# Turning height of secondary electrons above a magnetron target

An electron released at rest from a sputtering target is accelerated across the cathode sheath and bent back by a magnetic field parallel to the surface. The seven problems on this page derive the height at which it turns, find the condition under which that height is independent of the potential profile in the sheath, and evaluate it for an iron target.

## Model and conventions

SI units and right-handed axes $x, y, z$ are used. The premises are:

- **Geometry.** The target is the plane $y=0$, and the discharge fills $y>0$.
- **Magnetic field.** The field $\mathbf B=B\hat{\mathbf z}$, with $B>0$, is static, uniform and parallel to the target.
- **Potential.** The electrostatic potential $\phi(y)$ is static, continuous and independent of $x$ and $z$. It is measured from the target, so $\phi(0)=0$. It reaches $V>0$ at the sheath edge $y=d$ and keeps that value in the field-free plasma, $y\ge d$.
- **Sheath.** For $0\le y<d$ the potential is twice continuously differentiable, and $\phi'(0)>0$, so that the electric field pulls an electron off the target. A prime denotes the derivative of a function with respect to its argument.
- **Electron.** It has mass $m$ and charge $-e$, with $e>0$. It suffers no collisions and does not alter the fields. Except in Problem 6, it starts at rest at the origin and moves nonrelativistically.

The cyclotron frequency is $\omega=eB/m$. The scaled height and scaled potential in the sheath are $s=y/d$ and $u(s)=\phi/V$, so that $u(0)=0$ and $u(1)=1$. The turning height $y_t$ is the height at which the normal velocity $v_y$ first changes sign. Italic $eV$ is the product of charge and voltage, and upright eV is the energy unit.

## Problem 1. Reduce the motion to one dimension

Write down the equations of motion, find their first integrals, and express $v_y^2$ as a function of height.

### Solution

The electric field is $\mathbf E=-\phi'(y)\,\hat{\mathbf y}$, and $\mathbf v\times\mathbf B=(v_yB,\,-v_xB,\,0)$. The Lorentz force $-e(\mathbf E+\mathbf v\times\mathbf B)$ therefore gives

$$
\dot v_x=-\omega v_y,\qquad \dot v_y=\frac{e}{m}\phi'(y)+\omega v_x,\qquad \dot v_z=0. \tag{1}
$$

The third equation keeps $v_z$ at zero. Since $v_y=\dot y$, the first says that $v_x+\omega y$ is constant. The electron starts at rest at $y=0$, so the constant vanishes:

$$
v_x=-\omega y. \tag{2}
$$

The sideways velocity is thus fixed by the height, whatever the potential. It points along $-\hat{\mathbf x}$, which is the direction of $\mathbf E\times\mathbf B$ at the target.

The magnetic force does no work, so the kinetic energy equals the electrostatic energy gained, $\tfrac12m(v_x^2+v_y^2)=e\phi(y)$. Eliminating $v_x$ with (2) leaves

$$
v_y^2=\frac{2e}{m}\phi(y)-\omega^2y^2. \tag{3}
$$

The first term is the squared speed that the potential has supplied at height $y$. The second is the part of it that (2) assigns to sideways motion. The electron can rise as long as the first exceeds the second.

## Problem 2. Find the turning height in the plasma

Suppose that the electron crosses the sheath. Find its turning height. Then state the condition on $\phi(y)$ under which the supposition is true.

### Solution

In the plasma $\phi=V$, and (3) vanishes where $\omega^2y^2=2{e}V/m$. Call this height $h$:

$$
h=\frac{1}{\omega}\sqrt{\frac{2{e}V}{m}}=\frac{1}{B}\sqrt{\frac{2{m}V}{e}}. \tag{4}
$$

By (1) and (2), the acceleration there is $\dot v_y=-\omega^2h$. It is negative, so the electron does reverse. Neither $d$ nor the shape of the potential appears in (4): the speed in the plasma is set by the total drop $V$, the sideways velocity is set by the height, and the electron turns where the two are equal in magnitude.

With (4) taken as the definition of $h$ for any sheath, equation (3) becomes

$$
v_y^2=\omega^2h^2\left[\frac{\phi(y)}{V}-\frac{y^2}{h^2}\right]. \tag{5}
$$

Close to the target the bracket grows linearly in $y$, because $\phi'(0)>0$. The time integral $\int dy/v_y$ then converges at $y=0$, and the electron leaves the surface in a finite time.

It cannot get beyond the first positive zero of the bracket. At a simple zero the acceleration is negative and the electron reverses. At a multiple zero $y_1$ inside the sheath, $v_y$ falls at least as fast as $|y-y_1|$, the time integral diverges, and the electron approaches $y_1$ without passing it.

The electron therefore enters the plasma and turns at $h$ if and only if

$$
\frac{\phi(y)}{V}>\frac{y^2}{h^2}\qquad\text{for all } 0<y\le d. \tag{6}
$$

We call (6) the clearance condition. At $y=d$ it reduces to $h>d$. At smaller heights it requires the potential to lie above the parabola $Vy^2/h^2$.

## Problem 3. Decide which sheaths are cleared

(a) Show that $h>d$ implies the clearance condition if the net charge density $\rho$ is nowhere negative inside the sheath.

(b) Show that $h>d$ is insufficient for an arbitrary profile, using $u(s)=(s+9s^3)/10$ and $h^2=4d^2/3$.

### Solution

(a) Poisson's equation reads $\phi''=-\rho/\varepsilon_0$. If $\rho\ge0$ for $0<y<d$, the potential is concave there. A concave function lies on or above the chord joining its end points, so $\phi/V\ge y/d$. For $0<y\le d$ and $h>d$ it follows that

$$
\frac{\phi(y)}{V}\ge\frac{y}{d}\ge\frac{y^2}{d^2}>\frac{y^2}{h^2}.
$$

This is (6). Together with Problem 2 it proves the main result.

> **Turning height.** Under the premises of the model, let the net space charge inside the sheath be nowhere negative. If $h=(2{m}V/e)^{1/2}/B$ exceeds the sheath thickness $d$, an electron leaving the target at rest turns at $y_t=h$, however that charge is distributed.

(b) The proposed profile rises monotonically from $0$ to $1$ and has a positive slope at the target, so it meets the premises of the model. Also $h>d$. The bracket in (5), however, is

$$
\frac{s+9s^3}{10}-\frac34s^2=\frac{9}{10}\,s\left(s-\frac16\right)\left(s-\frac23\right).
$$

Its first positive zero is simple and lies at $s=1/6$. The electron turns at $y_t=d/6$, inside the sheath. The bracket is positive again for $s>2/3$, but the electron cannot cross the interval between the two zeros.

The charge density of this profile is $\rho=-\varepsilon_0Vu''/d^2$, which is negative because $u''>0$ for $s>0$, so there is no conflict with (a). A monotonic potential with $h>d$ can thus fail to give $y_t=h$. The sign of the space charge is a sufficient additional condition, and (6) is the necessary and sufficient one.

## Problem 4. Compare three sheath profiles

Consider the family

$$
u_n(s)=1-(1-s)^n,\qquad n\ge1. \tag{7}
$$

(a) Identify the members that describe a uniform electric field, a uniform positive charge density, and a sheath of freely falling ions. For the last, take singly charged ions of mass $M$ that start at rest at the sheath edge and carry a current density of magnitude $J$. Omit ion collisions, the magnetic force on the ions and the charge of the electrons.

(b) Find the turning height for $h>d$ and for $h<d$.

### Solution

(a) Poisson's equation gives the charge density

$$
\rho=\frac{\varepsilon_0V}{d^2}\,n(n-1)(1-s)^{n-2},
$$

which is nowhere negative for $n\ge1$. For $n=1$ the interior of the sheath is uncharged and the electric field is uniform. For $n=2$ the density has the constant value $2\varepsilon_0V/d^2$.

A freely falling ion has the speed $v_i=\sqrt{2e(V-\phi)/M}$, which for (7) equals $\sqrt{2{e}V/M}\,(1-s)^{n/2}$. Continuity of the current requires $\rho=J/v_i$. Matching the powers of $1-s$ in the two expressions for $\rho$ gives $n-2=-n/2$, so $n=4/3$. Matching the prefactors gives the Child–Langmuir law, which we solve for the thickness:

$$
J=\frac{4\varepsilon_0V}{9d^2}\sqrt{\frac{2{e}V}{M}},\qquad d=\left[\frac{4\varepsilon_0V}{9J}\sqrt{\frac{2{e}V}{M}}\right]^{1/2}. \tag{8}
$$

(b) Define $\eta=h/d$. For $\eta>1$, Problem 3 applies to every member of the family, and $y_t=h$.

For $\eta<1$ the bracket in (5) is negative at $y=h$, because there $u_n<1$. The electron then turns below $h$, at the scaled height $s_t$ that solves

$$
\frac{u_n(s_t)}{s_t}=\frac{s_t}{\eta^2}.
$$

The left side does not increase with $s_t$, since $u_n$ is concave and vanishes at the origin, while the right side increases. The root is therefore unique. For $n=1$ the left side is $1$, and for $n=2$ it is $2-s_t$, so

$$
y_t=\frac{h^2}{d}\quad(n=1),\qquad y_t=\frac{2dh^2}{d^2+h^2}\quad(n=2).
$$

For $n=4/3$ we find the root numerically. At $\eta=1/2$ the values of $y_t/d$ are $1/4$ for $n=1$, 0.314 for $n=4/3$ and $2/5$ for $n=2$. An electron that turns inside the sheath has received part of the potential drop, and the size of that part depends on the profile. As $\eta$ rises to $1$, the three turning heights meet at $y_t=d=h$.

Three separate curves merge into the single line $y_t=h$ at $\eta=1$ when $y_t/d$ is plotted against $\eta$ for these profiles. For $\eta<1$ the electron turns inside the sheath and below $h$, lowest for the uniform field and highest for the uniform charge. For $\eta>1$ it receives the whole potential drop, and the profile no longer affects the turning height.

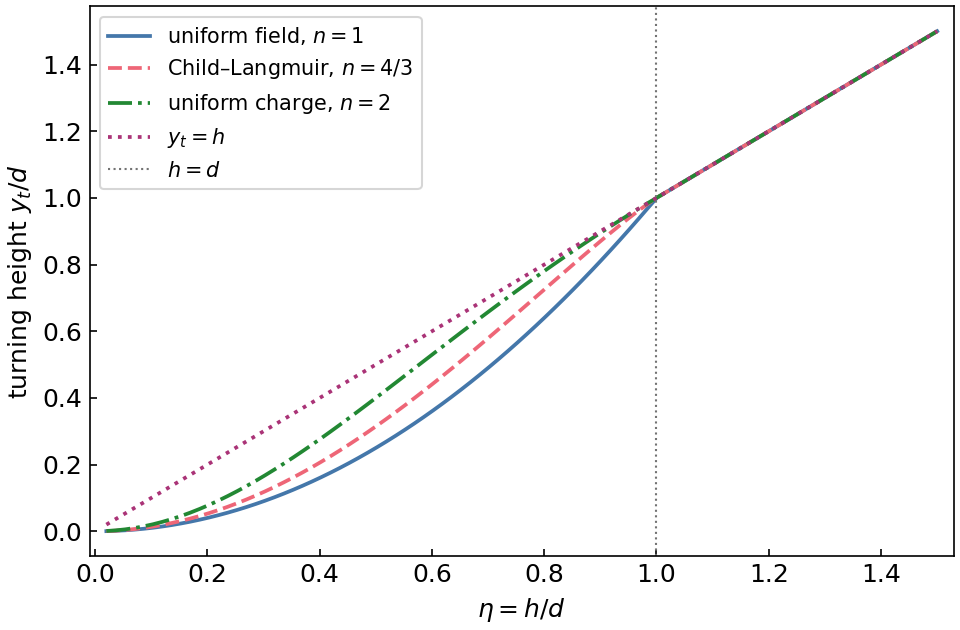

## Problem 5. Follow one complete hop

For $h>d$ and $\rho\ge0$, find the shape of the orbit in the plasma. Then find the time $T$ from emission to return and the distance $L$ travelled along the target. Which of these depend on the profile?

### Solution

In the plasma, (1) and (2) give $\ddot y=-\omega^2y$. Measure the time $t$ from the top of the orbit, where $x=x_t$. Then

$$
y=h\cos\omega t,\qquad x=x_t-h\sin\omega t.
$$

This is an arc of a circle of radius $h$ whose centre lies in the target plane. The radius is the Larmor radius of an electron of energy $eV$, and the position of the centre makes that radius equal to the turning height.

At the sheath edge the speed is $\omega h$ and $|v_x|=\omega d$. The electron therefore enters the plasma at an angle $\theta_1$ to the target normal given by $\sin\theta_1=d/h$. The radius, the height of the centre and the entry angle are all independent of the profile.

Equation (5) gives the same $|v_y|$ at a given height on the way up and on the way down. The descent mirrors the ascent, and the electron returns to $y=0$ with zero velocity. Hence $T=2\int_0^h dy/|v_y|$ and, by (2), $L=2\int_0^h\omega y\,dy/|v_y|$. Splitting both integrals at the sheath edge gives

$$
T=\frac{2}{\omega}\left[I_0+\arccos\frac1\eta\right],\qquad L=2d\left[I_1+\sqrt{\eta^2-1}\right], \tag{9}
$$

where the sheath contributes

$$
I_k=\int_0^1\frac{s^k\,ds}{\sqrt{\eta^2u(s)-s^2}},\qquad k=0,1. \tag{10}
$$

These integrals contain $u(s)$, so the duration and the length of the hop do depend on the profile.

For the uniform field, $u=s$, substitute $s=\eta^2\sin^2\theta$. The quotient $ds/\sqrt{\eta^2s-s^2}$ becomes $2\,d\theta$, and the upper limit is $\theta_1$. Thus $I_0=2\theta_1$ and $I_1=\eta^2\theta_1-\sqrt{\eta^2-1}$, and

$$
T=\frac{\pi+2\theta_1}{\omega},\qquad L=\frac{2h\,\theta_1}{\sin\theta_1}\qquad(n=1).
$$

Raising $u(s)$ lowers both integrands in (10). Every concave profile has $u\ge s$, so the uniform field gives upper bounds on $T$ and $L$ at fixed $d$, $V$ and $B$. As $d/h\to0$, its sheath contributions $I_0$ and $dI_1/h$ tend to zero, and so do those of every concave profile. In that limit the hop is a semicircle with $T=\pi/\omega$ and $L=2h$.

## Problem 6. Relax two premises

Keep $\rho\ge0$ and $h>d$.

(a) Let the electron leave with velocity $(v_{0x},v_{0y},v_{0z})$, where $v_{0y}>0$, and kinetic energy $K$. Find its turning height in the plasma. Give a condition under which electrons emitted in every direction clear the sheath, and bound their turning heights under that condition.

(b) For emission at rest, find the turning height with relativistic dynamics.

### Solution

(a) Equations (1) now give $v_x=v_{0x}-\omega y$ and $v_z=v_{0z}$. Energy conservation yields

$$
v_y^2=v_{0y}^2+\frac{2e}{m}\phi(y)+2\omega v_{0x}y-\omega^2y^2.
$$

With $\phi=V$ the right side is a quadratic in $y$ with one negative and one positive root. The positive root is

$$
y_t=\frac{v_{0x}+\sqrt{v_{0x}^2+v_{0y}^2+\omega^2h^2}}{\omega}. \tag{11}
$$

If this root exceeds $d$, then $v_y^2$ is positive at the sheath edge. It is also positive at the target, and inside the sheath it is a sum of concave functions of $y$. It is therefore positive throughout the sheath, and (11) is the turning height, again independent of the profile.

Put $\kappa=K/(eV)$, so that the emission speed is $\omega h\sqrt\kappa$. The right side of (11) increases with $v_{0x}$ and with $v_{0y}^2$. Dropping $v_{0y}^2$ and setting $v_{0x}=-\omega h\sqrt\kappa$ gives a lower bound $h_-$ on this root. Replacing both $v_{0x}$ and $(v_{0x}^2+v_{0y}^2)^{1/2}$ by the full emission speed gives an upper bound $h_+$. If $h_->d$, electrons emitted in every direction clear the sheath, and their turning heights satisfy

$$
h_-\le y_t\le h_+,\qquad h_\pm=h\left(\sqrt{1+\kappa}\pm\sqrt\kappa\right). \tag{12}
$$

Under the same condition, the bounds are approached for grazing emission along $\pm\hat{\mathbf x}$, and the turning heights fill a band of width $2h\sqrt\kappa$. Emission along the normal gives $y_t=h\sqrt{1+\kappa}$. For small $\kappa$, the shift for normal emission is of first order in $\kappa$, whereas the width of the band is of order $\sqrt\kappa$.

(b) The relativistic momentum $\mathbf p$ obeys $\dot p_x=-eB\dot y$, so $p_x=-eBy$. The kinetic energy is still $e\phi$. With $c$ the speed of light, the relation $(mc^2+e\phi)^2=m^2c^4+p^2c^2$ gives

$$
p_y^2=2me\phi+\left(\frac{e\phi}{c}\right)^2-(eBy)^2.
$$

This exceeds $m^2$ times the right side of (3) by a square, so a sheath that satisfies (6) is still cleared. Setting $\phi=V$ and $p_y=0$ gives

$$
h_{\mathrm{rel}}=h\sqrt{1+\frac{eV}{2mc^2}}. \tag{13}
$$

## Problem 7. Apply the result to an iron target

An iron target is run at 500 V with its surface field reduced to 15 mT. Take this field as uniform over the orbit and parallel to the target, and let the whole voltage fall across the sheath. The ions are Ar$^+$, of mass 39.95 amu. Three parameters of the model are assumed: an ion current density of 100 A/m², an emission energy of 5 eV for part (d), and a field of 45 mT before the reduction for part (e).

(a) Find the turning height for emission at rest.

(b) Check that the Child–Langmuir sheath is cleared, and find the range of current density and field over which it remains so.

(c) At that sheath thickness, compare the hops for the three profiles of Problem 4.

(d) Evaluate the corrections of Problem 6.

(e) Find what the reduction of the field has done to the turning height.

### Solution

(a) The cyclotron frequency is $\omega=$ 2.64 × 10⁹ s⁻¹, and the speed in the plasma is $\sqrt{2{e}V/m}=$ 1.33 × 10⁷ m/s. By (4) their quotient is

**$h=$ 5.03 mm.**

No material constant of iron enters (4). In this model the target affects the turning height through the values of $B$ and $V$.

(b) Equation (8) with the assumed current density gives $d=$ 0.983 mm, so $\eta=$ 5.11. The space charge is positive and $h>d$. By Problem 3 the electron clears the sheath and turns at $h$.

The sheath thickens as the current falls. Setting $d=h$ in (8) and using (4) gives the threshold

$$
J_*=\frac{2\varepsilon_0eB^2}{9m}\sqrt{\frac{2{e}V}{M}},
$$

which here is 3.83 A/m². The answer to (a) holds for any $J>J_*$, so it does not rest on the particular current density assumed. At the assumed current density, $h>d$ holds for fields below $B_*=(2{m}V/e)^{1/2}/d=$ 76.7 mT.

(c) The table lists the first positive zero of (5) for each profile, together with $T$ and $L$ from (9) and (10). All three rows use the model thickness found in (b).

| Sheath | $n$ | $y_t$ (mm) | $T$ (ns) | $L$ (mm) |
|---|---|---|---|---|
| Uniform field | $1$ | 5.027 | 1.340 | 10.12 |
| Child–Langmuir | $4/3$ | 5.027 | 1.310 | 10.10 |
| Uniform charge | $2$ | 5.027 | 1.276 | 10.08 |

The turning heights coincide, and in each case the electron enters the plasma at 11.3° to the normal. The duration and length of the hop decrease as $n$ grows, because a larger $n$ raises $u(s)$ at every height inside the sheath. From $n=1$ to $n=2$, $T$ falls by 4.8 % and $L$ by 0.37 %.

(d) The assumed emission energy gives $\kappa=$ 0.010. The two heights defined in (12) are $h_-=$ 4.55 mm and $h_+=$ 5.55 mm. Since $h_->d$, electrons emitted in every direction clear the model sheath and turn between these heights. Emission along the normal raises the turning height by 0.50 %. The relativistic factor in (13) raises it by 0.024 %, which is the smaller of the two shifts.

(e) At the assumed earlier field of 45 mT, with the same voltage and current density, (4) gives 1.68 mm. This also exceeds $d$, so the profile-independent result applies at both fields and $h$ scales as $1/B$. Reducing the field above the iron target to 15 mT raises the turning height by a factor of 3.0, to 5.03 mm at 500 V, for every sheath that is thinner than 1.68 mm and contains no negative net space charge.